## Question

A Kerr comb feeds a bus waveguide on which ring modulators and ring filters form a wavelength-multiplexed link. The link has $N$ channels, each of bit rate $B$. A bit counts as a pure number, so rates and frequencies share the unit 1/s. The premises are:

1. **Grid.** The carriers are comb lines at $f_j=f_1+(j-1)sB$, $j=1,\dots,N$, where $s>0$ is the channel spacing per unit of bit rate.
2. **Span.** Every ring has the same free spectral range $F$, constant in frequency, and $F$ is the usable span. One resonance of each ring is assigned to one carrier. Every other ring resonance stays at least $sB$ away from that carrier.
3. **Sensitivity.** A receiver needs the average optical power $kB^m$ to reach the prescribed error ratio, with $k>0$ and $m>1$.
4. **Loss.** Launched power divided by received average power is $A\ge 1$ for each channel. This factor includes the average loss in the modulator.
5. **Cap.** The total power launched into the bus is at most $P$.
6. **Flat comb.** The lines are equalised before launch, so all channels receive the same launched power.

The quantities $s,k,m,A,F,P$ do not depend on $N$ or $B$. The aggregate rate is $C=NB$.

(a) Turn the premises into two inequalities for $N$ and $B$.
(b) Find the upper bound on $C$ at a given channel rate.
(c) Find the largest aggregate rate and all pairs $(N,B)$ that reach it.
(d) Find the launched power at these optima and the smallest number of channels that suffices.
(e) Find the best aggregate rate when the number of channels is prescribed.
(f) Show how the optimum depends on loss, span and spacing, and where $m>1$ enters.
(g) Extend the result to unequal channel rates and to an uneven comb.
(h) Evaluate the link for a loss of 12 dB and a span of 30 nm.

## Solution

### (a) The two constraints

**Spectrum.** The ring assigned to carrier 1 is also resonant at $f_1+F$. By premise 2 this resonance lies at least $sB$ from the last carrier, $f_N=f_1+(N-1)sB$. With the $N$ carriers placed inside one free spectral range, this means

$$F-(N-1)sB\ \ge\ sB ,$$

and therefore

$$N s B\le F. \tag{1}$$

Condition (1) is also sufficient. The distance from carrier $j$ to a resonance of ring $i$ is $|(j-i)sB-qF|$ with an integer $q$. There are two cases.

- For $q=0$ and $i\ne j$ the distance is $|j-i|\,sB\ge sB$.
- For $|q|\ge1$ it is at least $F-(N-1)sB$, because $|j-i|\le N-1$. By (1) this is at least $sB$.

So premise 2 holds for all pairs of carriers and rings exactly when (1) holds. The count is $N$ slots, not $N-1$ gaps, because the gap across the end of the free spectral range needs its own width $sB$.

**Power.** Each receiver needs $kB^m$, so each channel must be launched with at least $AkB^m$. The least total launched power is the sum of $N$ equal terms,

$$P_{\text{tot}}=N k A B^m ,$$

and the cap can be met exactly when

$$N k A B^m\le P. \tag{2}$$

A pair $(N,B)$ with a positive integer $N$ and $B>0$ is feasible if it satisfies both (1) and (2).

### (b) Upper bound at a given channel rate

Divide (1) by $s$:

$$C=NB\le \frac{F}{s}.$$

Divide (2) by $kAB^{m-1}$, which is positive:

$$C=NB\le \frac{P}{kA\,B^{m-1}}.$$

Both must hold, so

$$C\le U(B)=\min\left\{\frac{F}{s},\ \frac{P}{kA\,B^{m-1}}\right\}. \tag{3}$$

The first entry does not depend on $B$. The second falls as $B$ rises, because $m-1>0$. The two are equal at one rate $B_*$, fixed by $B_*^{m-1}=Ps/(kAF)$:

$$B_*=\left[\frac{P s}{kAF}\right]^{1/(m-1)}. \tag{4}$$

From (4), $P/(kA)=(F/s)\,B_*^{m-1}$. Inserting this in (3) gives

$$U(B)=\begin{cases}\dfrac{F}{s}, & B\le B_*,\\ \dfrac{F}{s}\left(\dfrac{B_*}{B}\right)^{m-1}, & B\ge B_*.\end{cases} \tag{5}$$

Below $B_*$ the span sets the bound. Above $B_*$ the power cap sets it, and the logarithmic slope is

$$\frac{d\ln U}{d\ln B}=-(m-1).$$

**Whole channels.** At a given $B$ the largest feasible channel number is the integer part of $U(B)/B$, since (1) and (2) together read $N\le U(B)/B$. Hence

$$C_{\max}(B)=B\left\lfloor \frac{U(B)}{B}\right\rfloor. \tag{6}$$

Because $y-1<\lfloor y\rfloor\le y$ for every real $y$, it follows that

$$U(B)-B< C_{\max}(B)\le U(B).$$

Rounding to whole channels thus costs less than the rate of one channel. If $U(B)<B$, formula (6) gives zero: not even one channel of that rate is feasible.

### (c) The optimum and where it is reached

By (3), every feasible pair obeys $C\le F/s$. It remains to find when equality holds.

*Necessity.* Let $(N,B)$ be feasible with $NB=F/s$. Then (1) holds with equality, so $NsB=F$. Insert $N=F/(sB)$ in (2):

$$\frac{F}{sB}\,kAB^m\le P
\quad\Longrightarrow\quad
B^{m-1}\le\frac{Ps}{kAF}.$$

The function $x\mapsto x^{1/(m-1)}$ increases for $x>0$ when $m>1$, so taking this power preserves the inequality and gives $B\le B_*$.

*Sufficiency.* Let $NsB=F$ with a positive integer $N$, and let $B\le B_*$. Then (1) holds with equality. The steps above can be read backwards, so (2) holds too. The pair is feasible and carries $NB=F/s$.

The result is

$$\boxed{\,C\le\frac{F}{s},\qquad C=\frac{F}{s}\iff NsB=F\ \text{ and }\ B\le\left[\frac{Ps}{kAF}\right]^{1/(m-1)}\,} \tag{7}$$

The condition on the rate is necessary. It becomes sufficient together with the requirement that a whole number of slots fills the span. The optimal rates therefore form a ladder,

$$B_N=\frac{F}{sN},\qquad N\ge N_*=\left\lceil\frac{F}{sB_*}\right\rceil, \tag{8}$$

where $\lceil x\rceil$ is the smallest integer not below $x$. Indeed $B_N\le B_*$ means $N\ge F/(sB_*)$. This ladder is never empty, because $F/(sB_*)$ is finite. Thus $F/s$ is a maximum that is attained for every positive cap $P$, provided that enough channels may be used.

### (d) Launched power and the smallest number of channels

Define the crossover channel number

$$x_*=\frac{F}{sB_*}. \tag{9}$$

On rung $N$ of the ladder the required total power is

$$P_N=NkAB_N^m=(NB_N)\,kA\,B_N^{m-1}=\frac{F}{s}\,kA\,B_N^{m-1}.$$

From (4), $(F/s)kA=P/B_*^{m-1}$. Moreover $B_N/B_*=x_*/N$. Therefore

$$P_N=P\left(\frac{x_*}{N}\right)^{m-1}. \tag{10}$$

Since $m-1>0$, $P_N$ falls as $N$ rises. All rungs carry the same aggregate rate, but a rung with more and slower channels needs less launched power. 

The condition $P_N\le P$ is equivalent to $N\ge x_*$, in agreement with (8). The smallest number of channels that carries $F/s$ is $N_*=\lceil x_*\rceil$. If $x_*$ is an integer, this rung uses the whole cap. Otherwise it leaves the power $P-P_{N_*}>0$ unused.

### (e) Prescribed number of channels

Let $N$ be fixed and $B$ free. Solving (1) and (2) for $B$ gives

$$B\le\frac{F}{sN},\qquad B\le\left(\frac{P}{kAN}\right)^{1/m}.$$

The aggregate rate $NB$ rises with $B$, so the best choice is the smaller of the two limits:

$$C_N=\min\left\{\frac{F}{s},\ N\left(\frac{P}{kAN}\right)^{1/m}\right\}. \tag{11}$$

To simplify the second entry, use $F/s=x_*B_*$ from (9). Then

$$\frac{P}{kA}=\frac{F}{s}B_*^{m-1}=x_*B_*^m .$$

Its $m$-th root is $x_*^{1/m}B_*$, and the second entry becomes

$$N^{1-1/m}x_*^{1/m}B_*=x_*B_*\left(\frac{N}{x_*}\right)^{1-1/m}
=\frac{F}{s}\left(\frac{N}{x_*}\right)^{(m-1)/m}.$$

Hence

$$C_N=\frac{F}{s}\,\min\left\{1,\left(\frac{N}{x_*}\right)^{(m-1)/m}\right\}. \tag{12}$$

For $N<x_*$ the exponent $(m-1)/m>0$ makes $C_N$ smaller than $F/s$. Adding a channel then raises the aggregate rate, even though each channel must run more slowly. For $N\ge x_*$ the aggregate rate stays at $F/s$. This confirms $N_*$ by a second route, with the channel number instead of the rate held fixed.

### (f) Dependence on the parameters

**Loss.** The maximum $F/s$ contains neither $A$ nor $P$. Loss acts through the crossover: by (4), $B_*\propto A^{-1/(m-1)}$. Write $A=10^{L/10}$ with the loss $L$ in decibels. An additional loss $\Delta L$ then changes the crossover rate to

$$B_*'=B_*\,10^{-\Delta L/[10(m-1)]}. \tag{13}$$

The crossover channel number is multiplied by the inverse factor. An increase of the cap $P$ by $\Delta L$ decibels cancels the change, since $P$ and $A$ enter (4) through their quotient.

**Span and spacing.** Inserting (4) in (9) gives

$$x_*=\left(\frac{F}{s}\right)^{m/(m-1)}\left(\frac{kA}{P}\right)^{1/(m-1)}. \tag{14}$$

A wider span or a denser grid raises $F/s$ in proportion. At a fixed cap it raises the crossover channel number by the power $m/(m-1)$, which exceeds 1. The crossover channel number therefore grows by a larger factor than the largest aggregate rate $F/s$.

**The exponent.** The bounds $C\le F/s$ and (2) hold for every $m>0$. Equality in the first requires $B^{m-1}\le Ps/(kAF)$, and here the sign of $m-1$ decides:

- For $m>1$ the condition is $B\le B_*$.
- For $m=1$ it is $kAF\le Ps$, which does not involve $B$. Either every rate with a whole number of slots reaches $F/s$, or none does.
- For $0<m<1$ the exponent $1/(m-1)$ is negative, the inequality reverses, and the condition is $B\ge B_*$.

The upper limit on the channel rate is thus a consequence of a receiver power that grows faster than the bit rate.

### (g) Unequal rates and an uneven comb

**Unequal rates.** Let the comb spacing be $d$, and let channel $i$ have the rate $B_i\le d/s$. The argument of part (a), with $d$ in place of $sB$, gives $Nd\le F$. Then

$$\sum_{i=1}^N B_i\le N\frac{d}{s}\le\frac{F}{s}.$$

Equality in the first step requires $B_i=d/s$ for every $i$. Equality in the second requires $Nd=F$. An optimum with total rate $F/s$ therefore has equal rates, and (7) applies to it. Unequal rates on an equally spaced comb do not raise the maximum and add no further optimum.

**Uneven comb.** Now drop premise 6. Let the mean launched line power be $r$ times the weakest line power, with $r\ge1$ independent of $N$ and $B$. The weakest line must still carry at least $kAB^m$. The least total launched power is then $N r kAB^m$, and (2) becomes

$$N k (rA) B^m\le P .$$

This is the original constraint with $A$ replaced by $rA$. The maximum $F/s$ is unchanged, and the crossover rate is multiplied by $r^{-1/(m-1)}$. Unevenness of the comb acts like an additional loss of $10\log_{10}r$ decibels.

### (h) Numerical illustration

The usable span is 30 nm wide in vacuum wavelength and centred at $\lambda_0=$ 1550 nm. The loss is $L=$ 12 dB, and the launch cap is $P=$ 40 mW. The comb is flat, as in premise 6.

The model receiver has an assumed exponent $m=$ 1.5 and an assumed sensitivity $P_0=$ 0.02 mW at an assumed reference rate $B_0=$ 10 Gbit/s. The assumed spacing is $s=$ 4 Hz per bit/s. The results below are those of this model link.

**Span in frequency.** With $\Delta\lambda$ the width in wavelength, the band edges are $\lambda_0\pm\Delta\lambda/2$, so

$$F=\frac{c}{\lambda_0-\Delta\lambda/2}-\frac{c}{\lambda_0+\Delta\lambda/2}=\frac{c\,\Delta\lambda}{\lambda_0^2-\Delta\lambda^2/4}.$$

This gives $F=$ 3.74 THz. The largest aggregate rate is $F/s=$ 936.0 Gbit/s.

**Crossover.** The loss factor is $A=10^{L/10}=$ 15.8. The reference sensitivity fixes $k=P_0/B_0^m$, and (4) becomes

$$B_*=B_0\left[\frac{P\,s\,B_0}{A\,P_0\,F}\right]^{1/(m-1)}.$$

The result is $B_*=$ 18.18 Gbit/s, with $x_*=$ 51.49.

**Optimum with the fewest channels.** Rounding $x_*$ up gives $N_*=$ 52 channels. Their rate is $F/(sN_*)=$ 18.00 Gbit/s, and the comb spacing is $F/N_*=$ 72.0 GHz. The launched power from (10) is 39.8 mW, which is below the cap.

**Comparison.** Formula (6) gives the largest feasible channel number at two other rates, one on each side of $B_*$:

| Rate per channel (Gbit/s) | Channels | Aggregate rate (Gbit/s) | Launched power (mW) |
|---:|---:|---:|---:|
| 10 | 93 | 930.0 | 29.5 |
| 18.00 | 52 | 936.0 | 39.8 |
| 40 | 15 | 600.0 | 38.0 |

In the first row the span is the limit, and the shortfall from $F/s$ comes from rounding to whole channels. In the last row the power cap is the limit.

**One more decibel of loss.** By (13) the crossover rate falls to 11.47 Gbit/s. The model link can still carry $F/s=$ 936.0 Gbit/s, but it then needs at least 82 channels instead of 52.

The upper bound $U(B)$ on the aggregate rate from (3) is plotted against the channel rate $B$ for losses of 12 dB and 13 dB, with $F=$ 3.74 THz, $s=$ 4 Hz per bit/s, $P=$ 40 mW and the same model receiver. Both curves share the plateau $F/s$, but the additional decibel moves its end from $B_*=$ 18.18 Gbit/s down to $B_*'=$ 11.47 Gbit/s. At channel rates above $B_*'$ the bound is lower for the larger loss.

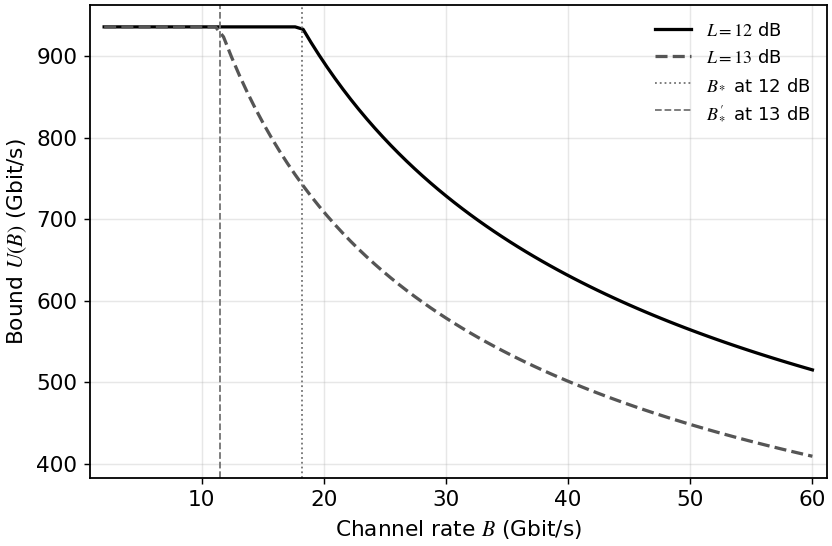

